Dopant diffusion budget at fixed oxide thickness

A dopant in silicon diffuses while an oxide grows above it. For a prescribed oxide thickness x, a hotter furnace shortens the growth but speeds up the diffusion. This page derives which effect wins and at what rate the diffusion budget changes with temperature.

1. Premises and conventions

T is the absolute temperature, k_B the Boltzmann constant and β = 1/(k_B T). Logarithms are natural.

(a) Growth starts from bare silicon, x = 0 at t = 0, and runs at constant T and constant steam pressure.
(b) The oxidant has concentration C* just inside the outer oxide surface. It crosses the oxide with diffusivity D_ox and reacts at the silicon interface at the rate k_s C_i per unit area, where C_i is its concentration there. The flux is quasi-steady, that is, the same at every depth in the oxide.
(c) The growth of unit volume of oxide consumes N oxidant molecules.
(d) The dopant diffusivity D during growth depends on T alone. It doesn't depend on position, dopant concentration or growth rate.
(e) For the dopant, the silicon is treated as unbounded: the profile exchanges no dopant with the oxide and falls off fast enough at both ends for boundary terms to vanish. The depth z is measured in the silicon lattice.
(f) D and the two growth constants B and L defined below follow Arrhenius laws with constant prefactors and energies:

D = D₀ exp(−E_d β)
B = B₀ exp(−E_B β)
L = L₀ exp(−E_L β)

2. Growth law

By premise (b), the flux F through the oxide equals the reaction rate:

F = D_ox (C* − C_i)/x = k_s C_i

Solving the second equality for C_i gives

C_i = C*/(1 + k_s x/D_ox)

By premise (c), dx/dt = F/N. Hence

dx/dt = (k_s C*/N)/(1 + k_s x/D_ox)

Multiplying numerator and denominator by 2D_ox/k_s turns this into

dx/dt = B/(A + 2x), with A = 2D_ox/k_s and B = 2D_ox C*/N

B is the parabolic constant. The linear constant is L = B/A = k_s C*/N, which is the growth rate at x = 0.

3. Time to reach the thickness

Separating the variables and integrating from bare silicon gives

t = ∫₀ˣ (A + 2x′)/B dx′ = (x² + Ax)/B = x²/B + x/L

The time is a sum of two parts. The part x/L belongs to the interface reaction, and the part x²/B belongs to transport through the oxide.

4. What the budget measures

The dopant concentration C(z, t) obeys ∂C/∂t = D ∂²C/∂z². Define the budget θ = ∫D dt. Since dθ = D dt, the equation becomes

∂C/∂θ = ∂²C/∂z²

Temperature and time therefore enter the profile through θ alone. The integrals below run over all z, and boundary terms vanish by premise (e).

Dose: d/dθ ∫C dz = ∫∂²C/∂z² dz = 0
First moment: d/dθ ∫zC dz = −∫∂C/∂z dz = 0
Second moment: d/dθ ∫z²C dz = −2∫z ∂C/∂z dz = 2∫C dz

The dose and the mean depth stay fixed. Dividing the last line by the dose shows that the variance of the profile grows by 2θ:

σ² = σ₀² + 2θ

The length s = √(2θ) is the broadening that adds in quadrature to the initial standard deviation σ₀.

5. Budget at fixed thickness

By premises (a) and (d), D is constant during the run, so θ = Dt. With the time from section 3,

θ = D(x² + Ax)/B = Dx²/B + Dx/L

Inserting the Arrhenius laws gives

θ = (D₀x²/B₀) exp[−(E_d − E_B)β] + (D₀x/L₀) exp[−(E_d − E_L)β]

The growth energies enter with a sign opposite to that of E_d, because faster growth shortens the time.

The steam pressure acts differently. B and L are both proportional to C*. If C* is raised at fixed T while D_ox, k_s and N stay the same, θ falls as 1/C*.

6. Thin and thick oxide

Taking out one term at a time gives two equivalent forms:

θ = (Dx/L)(1 + x/A)
θ = (Dx²/B)(1 + A/x)

Thin oxide, x ≪ A: θ → Dx/L, which scales as exp[−(E_d − E_L)β].
Thick oxide, x ≫ A: θ → Dx²/B, which scales as exp[−(E_d − E_B)β].

The length A depends on temperature:

A = B/L = (B₀/L₀) exp[(E_L − E_B)β]

To use one limiting form over a temperature range, the corresponding inequality must hold throughout that range.

7. Any thickness

Define the effective energy of the budget as E_θ = −∂ln θ/∂β at fixed x. Since ln θ = ln D + ln t,

E_θ = E_d − (1/t) ∂t/∂β

Differentiating the two parts of t gives

∂t/∂β = E_B x²/B + E_L x/L

Let w be the share of the growth time that belongs to the linear part:

w = (x/L)/t = A/(A + x)

The parabolic share is 1 − w. Therefore

E_θ = E_d − E_g, with E_g = wE_L + (1 − w)E_B

E_g is the growth energy at thickness x. It is a weighted mean of E_L and E_B, with w → 1 for thin oxide and w → 0 for thick oxide.

Because dβ/dT = −1/(k_B T²), the temperature slope at fixed thickness is

∂ln θ/∂T = (E_d − E_g)/(k_B T²)

Raising T slightly increases the budget if E_d > E_g and decreases it if E_d < E_g.

8. From a small step to a whole temperature range

E_g depends on T through A, so the sign at one temperature doesn't settle a whole range. Three cases follow from the bounds on E_g.

E_d above both E_L and E_B: then E_d > E_g at every temperature, and θ rises with T throughout.

E_d below both: then E_d < E_g at every temperature, and θ falls with T throughout.

E_B < E_d < E_L: the first term of θ in section 5 falls with β and the second rises. Each term has a positive second derivative with respect to β, so θ(β) is convex and has at most one minimum. Setting E_d = E_g gives

x(E_d − E_B) = A(E_L − E_d)

With A from section 6, the minimum lies at

β_min = ln[xL₀(E_d − E_B)/(B₀(E_L − E_d))]/(E_L − E_B)

If the argument of the logarithm exceeds 1, β_min is positive and marks the temperature of least budget. Below that temperature heating lowers θ, and above it heating raises θ. If the argument is 1 or less, θ falls with T at every finite temperature.

For two temperatures T₁ < T₂, integrating the definition of E_θ gives

ln(θ₂/θ₁) = ∫ E_θ dβ, from β₂ to β₁

The mean of E_θ over β is thus ln(θ₂/θ₁)/(β₁ − β₂).

9. Illustration: antimony under a steam oxide

A steam oxide of 1000 nm is grown above a buried antimony layer, either at 1000 °C or at 1150 °C. The layer is represented by a model dopant, and the growth by a model steam process. All six Arrhenius parameters are assumed, so the results are those of the model:

D₀ = 0.2 cm²/s, E_d = 3.6 eV
B₀ = 10⁵ nm²/s, E_B = 0.8 eV
L₀ = 3 × 10⁷ nm/s, E_L = 2.0 eV

Here E_d exceeds both growth energies. Section 8 then requires the budget to rise with temperature.

Run at 1000 °C
D = 1.12 × 10⁻¹⁵ cm²/s
B = 68.1 nm²/s, L = 0.363 nm/s, A = 188 nm
t = 4.84 h
θ = 1960 nm², s = 62.6 nm
w = 0.158, E_θ = 2.61 eV

Run at 1150 °C
D = 3.57 × 10⁻¹⁴ cm²/s
B = 147 nm²/s, L = 2.48 nm/s, A = 59.2 nm
t = 2.00 h
θ = 2.57 × 10⁴ nm², s = 227 nm
w = 0.0559, E_θ = 2.73 eV

From the cooler to the hotter run, the growth time shrinks by a factor of 2.42, while D grows by a factor of 31.8. The budget is their product, so it grows by a factor of 13.1. The broadening s grows by the square root of that, a factor of 3.62.

The step θ = Dt of section 5 is plotted here against furnace temperature for the model's 1000 nm oxide, with D, t and θ each divided by its value at 1000 °C. On the logarithmic scale D climbs more steeply than t falls, so their product θ rises over the whole range.

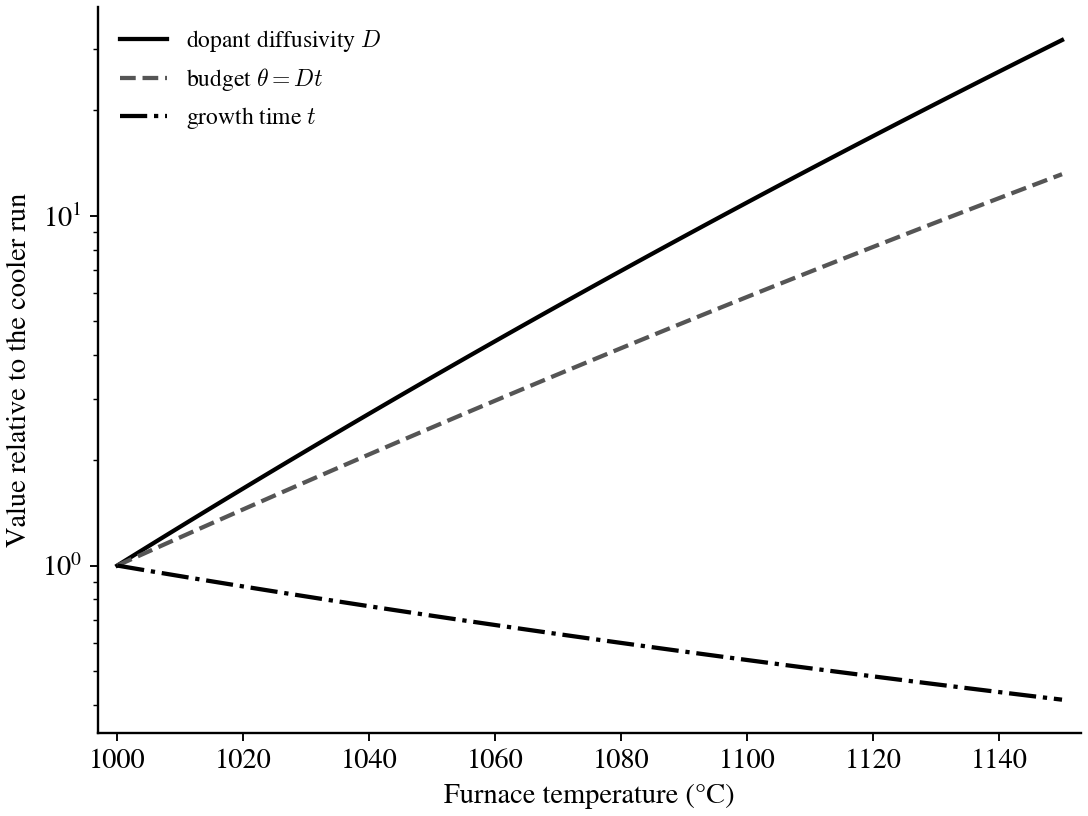

The mean effective energy between the two temperatures is 2.68 eV. The thick-oxide form alone would use E_d − E_B = 2.80 eV and predict a budget ratio of 14.7. This is larger than the full result because E_L > E_B: the linear share of the growth time raises E_g above E_B and so lowers E_θ.

For this model, the cooler run gives the smaller diffusion budget at the same oxide thickness, at the price of the longer furnace time.